# Mean cycle time of a re-entrant line

## Premises and claim

A lot in a fab returns to the same tools layer after layer. Its mean cycle time can still be written as one term per station, under these premises.

1. **One route.** Every lot follows the same $K$ steps. Step $k$ is done at station $\sigma(k)$, one of $M$ stations. Station $i$ appears $v_i\ge 1$ times on the route, so $\sum_i v_i=K$.
2. **Poisson starts.** Lots are started at rate $r$ in a Poisson process.
3. **Single tools, first come first served.** Each station has one tool, which processes one lot at a time and works whenever a lot is present. A lot that returns joins the end of the queue. Queue space is unlimited.
4. **One exponential mean per station.** Every processing time at station $i$ is exponential with mean $s_i$, whichever visit it belongs to. All processing times are independent of one another and of the starts.
5. **Nothing else takes time.** Lots move between stations instantly, none is scrapped, and tools do not stop for any other reason.
6. **Spare capacity.** The load $\rho_i=r v_i s_i$ satisfies $\rho_i<1$ at every station.

The cycle time runs from the start of a lot to the end of its step $K$. The claim is that its steady-state mean is

$$T=\sum_{i=1}^{M}\frac{v_i s_i}{1-r v_i s_i}.$$

At several points you are asked to predict the next step. Cover the text below the question and write down an answer before reading on.

## Step 1: choose a state that fixes the future

> **Predict.** Suppose you know how many lots are at each station. Is that enough to give the probabilities of what happens next?

It is not enough. When a tool finishes a lot, the lot's destination depends on which step was finished. Two lots at the same tool may be on different layers and go to different places.

Label each lot by its current step $k$. The state $x$ lists, for every station, the labels of its lots in queue order. The first label belongs to the lot on the tool, the last to the lot at the end of the queue. Let $n_i$ be the number of lots at station $i$, including the one being processed.

Three kinds of event change the state:

- **Start**, at rate $r$: label 1 is added at the end of the queue at $\sigma(1)$.
- **Move**, at rate $1/s_i$ when the first label at station $i$ is $k<K$: that label is removed, and label $k+1$ is added at the end of the queue at $\sigma(k+1)$.
- **Exit**, at rate $1/s_i$ when the first label at station $i$ is $K$: that label is removed and the lot leaves the line.

An exponential time has no memory, so these rates do not depend on how long the current processing has lasted. The state is therefore a continuous-time Markov chain.

## Step 2: propose stationary weights

Consider first a single station visited once. Its state is the number $n$ of lots. In steady state, the flow from $n$ to $n+1$ equals the flow back:

$$r\,p_n=\frac{1}{s}\,p_{n+1},\qquad\text{so}\qquad p_{n+1}=(rs)\,p_n .$$

Each lot present contributes a factor $rs$.

> **Predict.** What weight would you try for a state of the whole re-entrant line?

Every step is performed once per lot, which suggests the rate $r$ for each label. Try a factor $r s_i$ for each lot at station $i$, whatever its label and position:

$$\pi(x)=C\prod_{i=1}^{M}(r s_i)^{n_i}.$$

So far this is a guess. It becomes a result if the total probability flow out of every state equals the total flow into it.

## Step 3: verify the balance of flows

**Flow out.** From state $x$ a start can occur at rate $r$, and each nonempty station can finish a lot:

$$\text{out}(x)=\pi(x)\left[r+\sum_{j:\,n_j>0}\frac1{s_j}\right].$$

> **Predict.** To find the flow in, you need the states from which one event leads to $x$. Which lots in $x$ can have been placed there by the latest event?

A start or a move places its lot at the end of a queue. Only the last lot in each nonempty queue is therefore a candidate. The remaining possibility is an exit, which places no lot. Take the cases in turn.

**Case A: the latest event was an exit.** Let $e=\sigma(K)$. Before the exit, the state was $x$ with an extra label $K$ at the front of station $e$. Its weight was $\pi(x)\,r s_e$, and the event has rate $1/s_e$. The flow is

$$\pi(x)\,r s_e\cdot\frac1{s_e}=r\,\pi(x).$$

**Case B: the latest event placed the last lot at station $j$, and its label is 1.** The event was a start. Before it, this lot was absent, so the weight was $\pi(x)/(r s_j)$. The flow is

$$\frac{\pi(x)}{r s_j}\cdot r=\frac{\pi(x)}{s_j}.$$

**Case C: the latest event placed the last lot at station $j$, and its label is $\ell>1$.** The event was a move from station $i=\sigma(\ell-1)$. Before it, the lot stood at the front of station $i$ with label $\ell-1$. Relative to $x$, the earlier state has one lot fewer at $j$ and one more at $i$. The flow is

$$\pi(x)\,\frac{r s_i}{r s_j}\cdot\frac1{s_i}=\frac{\pi(x)}{s_j}.$$

This also covers $i=j$, a lot that returns at once to the station it has just left. The two weights are then equal and the event rate is $1/s_j$, which gives the same flow.

For each nonempty station, the label of its last lot selects either case B or case C, and it fixes the earlier state completely. Each nonempty station therefore contributes $\pi(x)/s_j$ once. With the exit term,

$$\text{in}(x)=\pi(x)\left[r+\sum_{j:\,n_j>0}\frac1{s_j}\right]=\text{out}(x).$$

The guess satisfies the balance equation in every state. The proof nowhere assumed that the stream of lots arriving at a station is Poisson; premise 2 concerns the starts. Feedback enters through case C, where the factors of the sending station cancel.

> **Pause.** Where did the proof use the same mean for all visits to a station?

It was used when the flow in and the flow out were matched at each nonempty station. The flow out at station $j$ is set by the lot at the front of the queue, while the flow in is found from the lot at the end. With one mean per station, both carry the same $s_j$.

## Step 4: normalise, and count the orderings

The weights must sum to one.

> **Predict.** How many different states have the same numbers $n_1,\dots,n_M$?

Each lot at station $i$ can carry any of $v_i$ labels, so station $i$ has $v_i^{n_i}$ orderings. All have the same weight. Adding them gives

$$P(n_1,\dots,n_M)=C\prod_i v_i^{n_i}(r s_i)^{n_i}=C\prod_i\rho_i^{n_i}.$$

Since $\rho_i<1$, each geometric series converges to $\sum_{n\ge0}\rho_i^n=1/(1-\rho_i)$. Hence $C=\prod_i(1-\rho_i)$ and

$$P(n_1,\dots,n_M)=\prod_{i=1}^{M}(1-\rho_i)\,\rho_i^{n_i}.$$

This is the product form: at one instant in steady state, the numbers at different stations are independent.

**The steady state is unique.** The total event rate never exceeds $r+\sum_i 1/s_i$, so infinitely many events cannot crowd into a finite time, and the balanced, normalised weights are a stationary distribution. From any state the line can become empty, because the lots present have finitely many steps left and there is a positive probability that no start occurs before they finish. Every state has positive stationary probability, so it is recurrent. A recurrent state that can lead to the empty state can also be reached from it. All states thus communicate, the stationary distribution is unique, and long-run time averages equal its means.

## Step 5: find the mean number of lots

Differentiate the geometric series with respect to $\rho$ and multiply by $\rho$:

$$\sum_{n\ge0}n\rho^n=\frac{\rho}{(1-\rho)^2}.$$

Multiplying by $1-\rho_i$ gives the mean number at station $i$:

$$L_i=\frac{\rho_i}{1-\rho_i}.$$

The mean number in the line is $L=\sum_i L_i$.

## Step 6: turn a number of lots into a time

> **Predict.** You know the mean number of lots in the line and the rate at which they start. How do you get the mean time each lot spends there?

Consider the period between two successive moments at which the line becomes empty. Every lot started in this period also leaves in it. The area under the graph of the number of lots against time can be added up in two ways: by time, or lot by lot. In the second way each lot contributes its cycle time. The two totals are equal.

Over many such periods, the area per unit time tends to $L$, and the number of lots per unit time tends to $r$. Therefore

$$L=rT,$$

which is Little's law. Inserting $L$ gives

$$T=\frac1r\sum_i\frac{\rho_i}{1-\rho_i}
=\frac1r\sum_i\frac{r v_i s_i}{1-r v_i s_i}
=\sum_{i=1}^{M}\frac{v_i s_i}{1-r v_i s_i}.$$

This is the claim.

## Step 7: read the result visit by visit

> **Predict.** Does a lot wait longer, on average, on its first visit to a station or on its last?

All orderings with the same $n_i$ are equally likely, so each lot at station $i$ is equally likely to be on any of its $v_i$ visits. The mean number of lots on one particular visit is $L_i/v_i$. Lots pass through that visit at long-run rate $r$. Little's law for this visit alone gives its mean duration, waiting included:

$$\frac{L_i}{r v_i}=\frac{s_i}{1-\rho_i}.$$

The answer is the same for every visit. The load $\rho_i$ contains all visits, because lots on every layer compete for the tool.

The effect of a slower tool follows by differentiation at fixed $r$ and $v_i$:

$$\frac{\partial T}{\partial s_i}=\frac{v_i}{(1-\rho_i)^2}.$$

One factor $1/(1-\rho_i)$ would come from the longer processing at unchanged load. The second comes from the increase of the load itself.

## Step 8: check by following one lot

Take a single station with mean $s$, visited twice in succession. Now $\rho=2rs$, and the result predicts $T=2s/(1-\rho)$. Follow one lot to test it.

The starts are Poisson, and future starts are independent of the past. By the theorem that Poisson arrivals see time averages, the new lot finds $n$ lots with the stationary probabilities. Their mean number is $m=\rho/(1-\rho)$, and each is on its first or second visit with probability one half.

**First visit.** The lot waits for $n$ processing times and then has its own. The remaining time of the lot on the tool still has mean $s$, since exponential times have no memory. The mean duration is $s(m+1)$.

> **Predict.** Which lots stand ahead of our lot when it rejoins the queue?

There are two groups. Lots that were ahead of it on their first visit have rejoined behind it; their mean number is $m/2$. Lots started during its first visit number $rs(m+1)$ on average. Both groups are now ahead of our lot.

**Second visit.** The mean duration is therefore $s\left[m/2+rs(m+1)+1\right]$.

Use $m+1=1/(1-\rho)$ and $rs=\rho/2$ to add the two visits:

$$T=s\left[\frac{1}{1-\rho}+\frac{\rho}{2(1-\rho)}+\frac{\rho}{2(1-\rho)}+1\right]
=s\,\frac{1+\rho+1-\rho}{1-\rho}=\frac{2s}{1-\rho}.$$

The direct account of the feedback agrees with the general formula.

## Numerical illustration: one shared electron-beam writer

A model research fab patterns four layers on every lot. Each layer follows the sequence coat, write, develop, etch, inspect. Coating and developing use the same track, so a lot visits the track 8 times and each other station 4 times. All layers share one electron-beam writer. The premises above apply, and lots start at 0.04 per hour.

The mean processing times in the table are assumed parameters of the model. Times are in hours.

| Station | Visits $v_i$ | Assumed mean $s_i$ | Load $\rho_i$ | Mean time per visit | Contribution to $T$ |
|---|---:|---:|---:|---:|---:|
| Track | 8 | 0.75 | 0.240 | 0.987 | 7.89 |
| Writer | 4 | 5 | 0.800 | 25 | 100 |
| Etcher | 4 | 2 | 0.320 | 2.94 | 11.8 |
| Inspection | 4 | 1 | 0.160 | 1.19 | 4.76 |

> **Predict.** Before adding the last column, decide which station contributes more than half of the cycle time.

All loads are below one, so the formula applies. The sum is

$$T=\sum_i\frac{v_i s_i}{1-\rho_i},$$

which gives a mean cycle time of **124 hours**. Processing takes 38 hours of this on average, and waiting takes the remaining 86.4 hours. The mean number of lots in the line is $rT$ = 4.98.

The writer contributes 80.4 % of the mean cycle time. Its derivative $v_i/(1-\rho_i)^2$ is 100 hours of cycle time per hour of mean writing time, against 13.9 for the track. In this model, a small reduction of the mean processing time per visit therefore shortens the cycle more at the writer than the same reduction at the track, although the track is visited twice as often.

The plot below shows how the mean cycle time and its contributions depend on the start rate $r$, with the visits and mean processing times held at the values in the table; the vertical line marks the rate used there, 0.04 per hour. As $r$ increases, the writer's contribution climbs ever more steeply and carries the total with it, while the other three stations together add only a slowly growing amount.

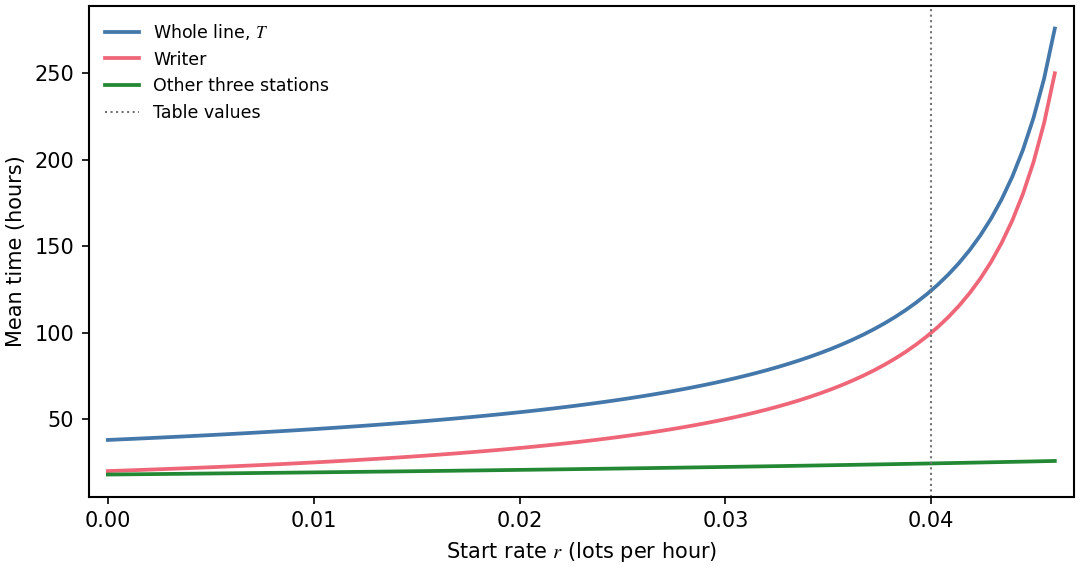

